# How the dipolar line width of dilute donors responds to doping, temperature and geometry

A crystal of $^{28}$Si holds phosphorus donors at a density $n$ = 1.0 × 10¹⁵ cm⁻³. Each neutral donor carries one electron spin. The dipole fields of the other donors shift its resonance frequency by an amount that depends on where they sit. The spread of these shifts broadens the electron paramagnetic resonance line and makes the signal after a pulse decay.

**In which direction, and by how much, does the decay time change when one of the following is done?**

1. The spin density is doubled, or lowered by compensation.
2. The donor nuclei are polarised.
3. The crystal is cooled until the electron spins are polarised.
4. Close pairs of donors are removed.
5. The donors are confined to a sheet.
6. The magnetic field is tilted.

We first derive Anderson's statistical result for the decay, then answer each question by reasoning and by calculation.

## The model

All numbers below belong to a model with these premises.

- **Spins.** Each donor is a fixed point dipole of spin 1/2 with an assumed isotropic $g$ = 2, and $\gamma=g\mu_B/\hbar>0$. The host carries no spins. Exchange and spin-lattice relaxation are left out.
- **Positions.** The donors are placed independently and uniformly in an unbounded continuum.
- **Two lines.** Each donor has an assumed nuclear spin 1/2 whose orientation stays fixed during the decay. An assumed hyperfine splitting of 100 MHz sorts the donors into two lines. A neighbour in the observed line is called *like*, and one in the other line *unlike*. Each neighbour is like with probability $f$. In the reference case $f=1/2$.
- **High field.** A field $B$ = 0.35 T along $z$ gives the Zeeman energy $\hbar\gamma BS_z$. We take the limit of dipolar couplings small compared with both the Zeeman frequency and the hyperfine splitting.
- **Measurement.** A short $\pi/2$ pulse tips the spins of the observed line and leaves the other line untouched. The signal $G(t)$ is $\langle S_+\rangle$ for $t\ge0$, in the frame rotating with the observed line, normalised to $G(0)=1$. The decay time $T$ is defined by $|G(T)|=1/e$.
- **Temperature.** In the reference case an unlike neighbour is up or down with equal probability, which is the high-temperature limit.
- **Independent pairs.** The signal of a spin is the product of the factors that each neighbour would give alone. If all couplings had the form $S_{1z}S_{2z}$, they would commute and the product would follow from the Hamiltonian. With spin-exchanging (flip-flop) terms present it is a premise, and the results for like spins rest on it.

## The effect of one neighbour

Take two spins a distance $r$ apart, with the line between them at an angle $\theta$ to the field. The part of their dipolar interaction that conserves the total $S_z$ is

$$\frac{H}{\hbar}=b\left[S_{1z}S_{2z}-\tfrac14\left(S_{1+}S_{2-}+S_{1-}S_{2+}\right)\right],$$

$$b=\frac{C\,A}{r^3},\qquad A=1-3\cos^2\theta,\qquad C=\frac{\mu_0}{4\pi}\gamma^2\hbar . \tag{1}$$

Spin operators are dimensionless, and $b$ is an angular frequency. The model gives $C$ = 3.26 × 10⁻¹⁹ m³/s. At the spacing $\ell=n^{-1/3}$ = 100 nm, the coupling scale $C/(2\pi\ell^3)$ is 51.9 Hz, against a Zeeman frequency of 9.80 GHz.

**Unlike neighbour.** A flip-flop would change the energy by the hyperfine splitting, so the high-field premise removes that term. What remains, $bS_{1z}S_{2z}$, shifts the frequency of spin 1 by $bm$, where $m=\pm1/2$ is the state of the neighbour. Averaging $e^{ibmt}$ over both states gives the factor $\cos(bt/2)$.

**Like neighbour.** The flip-flop term stays, and the Hamiltonian can be rewritten as

$$\frac{H}{\hbar}=b\left[\tfrac32S_{1z}S_{2z}-\tfrac12\,\mathbf S_1\cdot\mathbf S_2\right].$$

The scalar product commutes with the first term and with the observed total spin $S_{1+}+S_{2+}$, so it drops out of the signal. The pair behaves as if its coupling were $\tfrac32bS_{1z}S_{2z}$. After the pulse both values of $m$ are equally likely, and the factor is $\cos(3bt/4)$.

Both cases have the form $\cos(\kappa bt)$, with $\kappa=1/2$ for an unlike neighbour and $\kappa=3/4$ for a like one.

## The average over positions

Let the donors fill a line, a plane or a volume, of dimension $D=1$, 2 or 3, with density $n_D$. The coupling falls as $r^{-3}$ in all three cases.

### A rule for reasoning

By the time $t$, a neighbour has produced a phase of order one if it lies within the radius

$$r_t=(Ct)^{1/3}.$$

The spins that still add to the signal are roughly those with no neighbour inside this radius. For independent positions, the probability of an empty region is the exponential of minus the mean number of donors in it. That number is proportional to $n_Dr_t^D$, so we expect

$$-\ln G\propto n_D\,(Ct)^{D/3}.$$

The signal has decayed when $r_t$ reaches the typical distance to the nearest neighbour.

### The calculation

Place $N$ neighbours independently in a region of size $V$. The average of the product is then the product of $N$ equal averages:

$$G=\left[1-\frac1V\int d^Dr\,\overline{\left(1-\cos\kappa bt\right)}\right]^N .$$

The bar averages over like and unlike neighbours. Letting $N$ and $V$ grow at fixed $n_D=N/V$ gives

$$G=e^{-\Phi},\qquad \Phi=n_D\int d^Dr\,\overline{\left(1-\cos\kappa bt\right)} . \tag{2}$$

Along a fixed direction put $a=\kappa CAt$, and substitute $x=|a|/r^3$. With $s=D/3$,

$$\int_0^\infty r^{D-1}\left(1-\cos\frac{a}{r^3}\right)dr=\frac{|a|^s}{3}\,I_s,\qquad I_s=\int_0^\infty\frac{1-\cos x}{x^{1+s}}\,dx .$$

To find $I_s$, insert $x^{-1-s}=\int_0^\infty y^se^{-xy}dy/\Gamma(1+s)$. The integral over $x$ gives $1/[y(1+y^2)]$, and

$$I_s=\frac{1}{\Gamma(1+s)}\int_0^\infty\frac{y^{s-1}}{1+y^2}\,dy=\frac{\pi}{2\,\Gamma(1+s)\sin(\pi s/2)} .$$

The sum over directions and the average over the two kinds of neighbour give the factors

$$W_D=\oint|A|^s\,d\Omega,\qquad K_s=f\left(\tfrac34\right)^s+(1-f)\left(\tfrac12\right)^s .$$

Here $d\Omega$ runs over the solid angle for $D=3$, over the azimuth for $D=2$, and over the two directions of the line for $D=1$. Collecting the factors,

$$G(t)=\exp\left[-\left(\frac tT\right)^{D/3}\right],\qquad \frac1T=C\left(\frac{n_DI_sW_DK_s}{3}\right)^{3/D}. \tag{3}$$

This has the form that the rule predicted.

### The bulk crystal

For $D=3$ we have $s=1$, $I_1=\pi/2$ and $K_1=\tfrac12(1+f/2)$. With $u=\cos\theta$, the function $A$ changes sign at $u=1/\sqrt3$, and its mean magnitude is

$$\int_0^1|1-3u^2|\,du=\frac{4}{3\sqrt3}.$$

Hence $W_3=16\pi/(3\sqrt3)$, and the decay is a simple exponential:

$$G(t)=e^{-\delta t},\qquad \delta=\frac{4\pi^2}{9\sqrt3}\left(1+\frac f2\right)\frac{\mu_0}{4\pi}\gamma^2\hbar\,n . \tag{4}$$

The line shape is its cosine transform,

$$\int_0^\infty e^{-\delta t}\cos\omega t\,dt=\frac{\delta}{\delta^2+\omega^2},$$

a Lorentzian whose half-width at half maximum is $\delta$ in angular frequency, or $\delta/2\pi$ in hertz. The two limits of $f$ are

$$\delta_{\rm like}=\frac{2\pi^2}{3\sqrt3}\,nC,\qquad \delta_{\rm unlike}=\frac{4\pi^2}{9\sqrt3}\,nC=\tfrac23\,\delta_{\rm like}.$$

The numerical coefficients are 3.80 and 2.53.

**Reference case.** With $f=1/2$, the rate is $\delta_0=\tfrac54\delta_{\rm unlike}$ = 1033 s⁻¹. The half-width is 164 Hz and the decay time is $T_0$ = 0.968 ms.

## Change 1: the spin density

**Reasoning.** Shrinking all distances by $2^{1/3}$ turns a random arrangement of density $n$ into one of density $2n$. Every coupling doubles, since it goes as $r^{-3}$. The line should therefore keep its shape and become twice as wide. Removing electrons at random leaves a random arrangement of lower density, so compensation should narrow the line in proportion.

**Calculation.** By Eq. (4), doubling the density gives a half-width of 329 Hz and $T$ = 0.484 ms.

Now let acceptors take the electrons from 30% of the donors, chosen at random, and treat the ionised donors and acceptors as spinless. The half-width falls to 115 Hz and $T$ rises to 1.38 ms. The width thus measures the density of donors that still hold an electron.

## Change 2: polarising the nuclei

Put 90% of the nuclei in one orientation, at the same donor density. Then $f$ = 0.9 for the strong line and $f$ = 0.1 for the weak line.

**Reasoning.** No neighbour moves, but some change their kind. A like neighbour acts $3/2$ times as strongly as an unlike one. The strong line gains like neighbours and should broaden, and the weak line should narrow. The reference case lies midway between the weights $1$ and $3/2$, at $5/4$, so neither width can change by more than one fifth.

**Calculation.** Equation (4) gives

$$\frac{\delta}{\delta_0}=\frac{1+f/2}{5/4}.$$

The strong line broadens by 16%, to a half-width of 191 Hz. The weak line narrows by 16%, to 138 Hz. Because the two values of $f$ add up to one, the sum of the two widths does not change. Even as the weak line empties, its half-width stays above $\delta_{\rm unlike}/2\pi$ = 131 Hz, because the donors of the other line still produce dipole fields.

## Change 3: cooling

Cool the crystal to $\Theta$ = 0.1 K, holding $f=1/2$. With populations set by the Zeeman energy, the electron polarisation is

$$P=\tanh\frac{\hbar\gamma B}{2k_B\Theta},$$

which equals 0.982. The state $m=-1/2$ has probability $(1+P)/2$.

**Reasoning.** Cooling removes the randomness of the neighbours' orientations and leaves the randomness of their positions. An unlike neighbour shifts the frequency by the same magnitude $|b|/2$ in either state, so the number of neighbours inside $r_t$ is unchanged. The width should stay the same.

The centre of the line can move, because the shifts $+b/2$ and $-b/2$ are no longer equally likely. A polarised neighbour gives $-b/2$, and $b$ is positive over a fraction $1/\sqrt3$ of all directions. That is more than half, which suggests a shift to lower frequency.

**Calculation.** Like neighbours are tipped by the pulse and keep their factor $\cos(3bt/4)$. The factor of an unlike neighbour becomes

$$\cos(bt/2)-iP\sin(bt/2).$$

The new term adds an imaginary part to $\Phi$ in Eq. (2) and leaves the real part alone. Hence $|G|=e^{-\delta_0t}$ at every $P$. The phase of $G$ is

$$\psi=-P(1-f)\,n\int d^3r\,\sin(bt/2).$$

This integrand falls as $r^{-3}$, so the shape of the sample has to be specified. We put the observed spin at the centre of a sphere of large radius $R$. With $a=CAt/2$,

$$\int_0^Rr^2\sin\frac{a}{r^3}\,dr=\frac a3\int_{|a|/R^3}^\infty\frac{\sin x}{x^2}\,dx\;\to\;\frac a3\left[\ln\frac{R^3}{|a|}+1-\gamma_E\right],$$

where $\gamma_E$ is Euler's constant. The mean of $A$ over directions is zero, so all terms proportional to $A$ cancel, and $-(a/3)\ln|A|$ remains. The phase is then linear in time, $\psi=\Delta\omega\,t$, with

$$\Delta\omega=\frac{2\pi}{3}\,L\,P(1-f)\,nC,$$

$$L=\int_0^1A\ln|A|\,du=-\frac23+\frac{2}{3\sqrt3}\ln\left(2+\sqrt3\right).$$

Since $L$ = −0.160 is negative, the line moves down, by 8.5 Hz. This is 5.2% of its half-width. The Lorentzian shape and the width are unchanged.

## Change 4: removing close pairs

Forbid neighbours within an assumed radius $r_c$ = 10 nm of the observed spin, and leave the rest of the distribution as it was. The excluded volume is $V_c=4\pi r_c^3/3$.

**Reasoning.** Close neighbours have the largest couplings, but few spins have one: the mean number inside $r_c$ is $nV_c$ = 0.00419. Those spins contribute to the far wings of the line. Removing their partners should lengthen $T$ by a fraction of order $nV_c$.

**Calculation.** The exponent loses the part of the integral in Eq. (2) that lies inside $r_c$. The integrand is between 0 and 2, so

$$\delta_0t-2nV_c\le\Phi\le\delta_0t,\qquad\text{and thus}\qquad 1\le\frac{T}{T_0}\le1+2nV_c .$$

The decay time rises by at most 0.84%.

The second moment of the line, $M_2=-G''(0)$, responds quite differently. Expanding Eq. (2) to order $t^2$, and using the mean value $4/5$ of $A^2$, gives

$$M_2=nK_2\int_{r>r_c}b^2\,d^3r=\frac{16\pi}{15}\,K_2\,\frac{nC^2}{r_c^3},$$

with $K_2=13/32$ for $f=1/2$. The root-mean-square width $\sqrt{M_2}/2\pi$ is 1.92 kHz, or 11.7 times the reference half-width. It diverges as $r_c\to0$, while $T$ tends to $T_0$. The second moment therefore does not determine the decay time of this dilute system.

## Change 5: confining the donors to a sheet

Place the donors in a plane of zero thickness, as a model of a delta-doped layer, with the field along the normal. Keep the spacing $\ell$, so that the sheet density is $n_2=\ell^{-2}$ = 1.0 × 10¹⁰ cm⁻².

**Reasoning.** The number of neighbours inside $r_t$ now grows as $t^{2/3}$. The decay should start more steeply than in the bulk and end more slowly.

To estimate $T$, compare the radii that enclose one neighbour on average. These are $(3/4\pi)^{1/3}\ell$ in the bulk and $\ell/\sqrt\pi$ in the sheet. The radius in the sheet is smaller, which strengthens the coupling by a factor $3\sqrt\pi/4$. In addition, every neighbour in the sheet has $\theta=\pi/2$ and $|A|=1$, against a bulk mean of $4/(3\sqrt3)$. The two factors together predict a decay time shorter by a factor of about 1.7.

**Calculation.** Put $s=2/3$ and $W_2=2\pi$ in Eq. (3):

$$G=\exp\left[-(t/T_\perp)^{2/3}\right],\qquad \frac{1}{T_\perp}=C\left(\frac{2\pi}{3}\,I_{2/3}K_{2/3}\,n_2\right)^{3/2}.$$

With $I_{2/3}$ = 2.01 and $K_{2/3}$ = 0.728, the decay time is $T_\perp$ = 0.572 ms. This is shorter than $T_0$ by a factor of 1.69.

The exponents of the sheet and the bulk are equal at $t=T_0^3/T_\perp^2$ = 2.77 ms. Before that time the sheet has the smaller signal, and after it the larger.

The response to doping also changes, because Eq. (3) gives $T\propto n_D^{-3/D}$. Doubling the density divides $T$ by 2 in the bulk, by $2^{3/2}$ in a sheet and by 8 on a line.

## Change 6: tilting the field

**Reasoning.** A random bulk arrangement has no preferred direction, so tilting the field should do nothing there. In a sheet, a tilt moves the neighbours away from $\theta=\pi/2$.

Let $\beta$ be the angle between the field and the normal, and let $\phi$ be the azimuth of a neighbour, measured from the projection of the field on the sheet. Then $\cos\theta=\sin\beta\cos\phi$. Choose $\sin^2\beta=1/3$, a tilt of 35.3°, for which

$$A=1-\cos^2\phi=\sin^2\phi .$$

No coupling grows, and the mean coupling is halved, so $T$ should roughly double. The power $2/3$ is concave, so the mean of $A^{2/3}$ is less than $(1/2)^{2/3}$. The increase should therefore exceed a factor of 2.

**Calculation.** In the bulk, $W_3$ is an integral over all directions and does not depend on the field axis. Equation (4) contains neither the direction nor the strength of the field, so within the high-field premise both leave the width unchanged.

In the sheet,

$$\frac{W_2}{2\pi}=\frac{1}{2\pi}\int_0^{2\pi}|\sin\phi|^{4/3}d\phi=\frac{\Gamma(7/6)}{\sqrt\pi\,\Gamma(5/3)},$$

which equals 0.580. Since $T\propto W_2^{-3/2}$, the decay time grows by a factor of 2.27, to 1.30 ms. The exponent $2/3$ is unchanged. The decay time of the sheet is now longer than $T_0$, so the sign of the answer to question 5 depends on the direction of the field.

The tilt $\beta$ is varied in the figure from the normal to the plane of the sheet, with $T$ calculated from Eq. (3) at fixed $\ell$ = 100 nm and $f=1/2$. The decay time of the sheet rises from $T_\perp$ = 0.572 ms, peaks a little beyond the marked tilt of 35.3°, and then falls again. It exceeds the bulk value $T_0$ = 0.968 ms only over a range of intermediate angles.

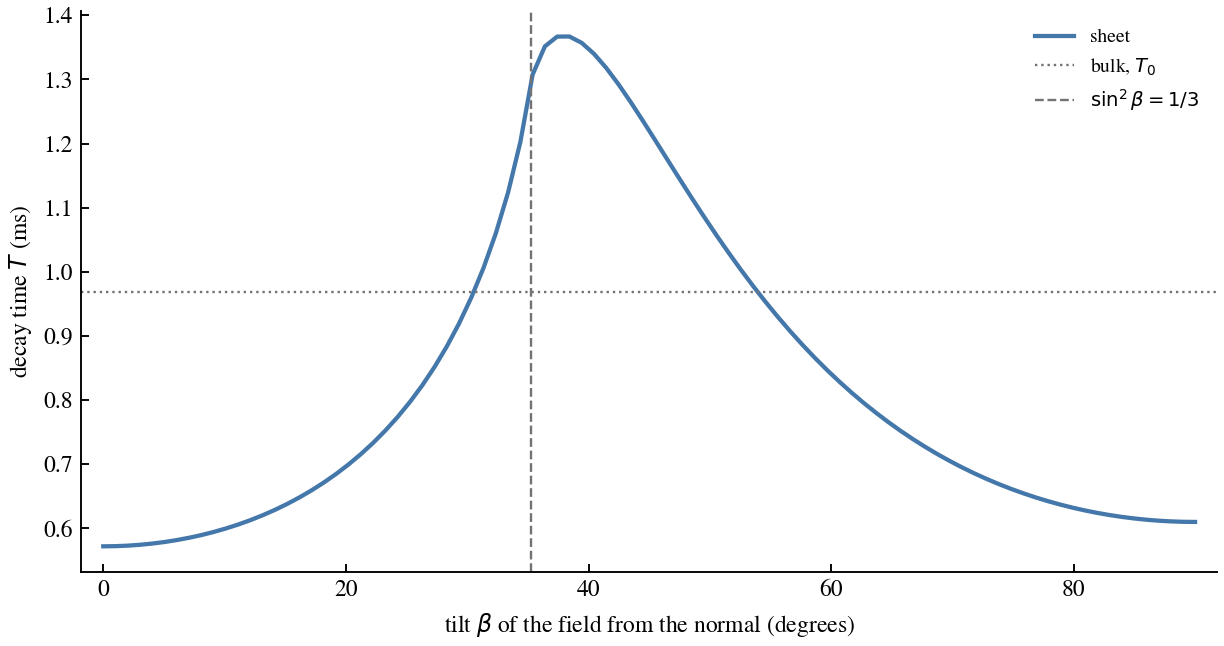

On a line all neighbours share one angle $\theta$, and Eq. (3) gives $1/T\propto|1-3\cos^2\theta|$. The broadening of the model then vanishes at $\cos^2\theta=1/3$.

## The answers

| Case | Expected from reasoning | Calculated $T$ (ms) | $T/T_0$ |
|---|---|---|---|
| Reference | | 0.968 | 1 |
| Density doubled | halved | 0.484 | 1/2 |
| 30% compensation | longer | 1.38 | 1.43 |
| Nuclei polarised, strong line | shorter | 0.835 | 0.862 |
| Nuclei polarised, weak line | longer | 1.15 | 1.19 |
| Cooled to 0.1 K | unchanged, line shifted | 0.968 | 1 |
| Close pairs removed | longer by a fraction of order $nV_c$ | at most 0.976 | at most $1+2nV_c$ |
| Bulk, field tilted | unchanged | 0.968 | 1 |
| Sheet, field along the normal | shorter | 0.572 | 0.591 |
| Sheet, field tilted by 35.3° | more than $2T_\perp$ | 1.30 | 1.34 |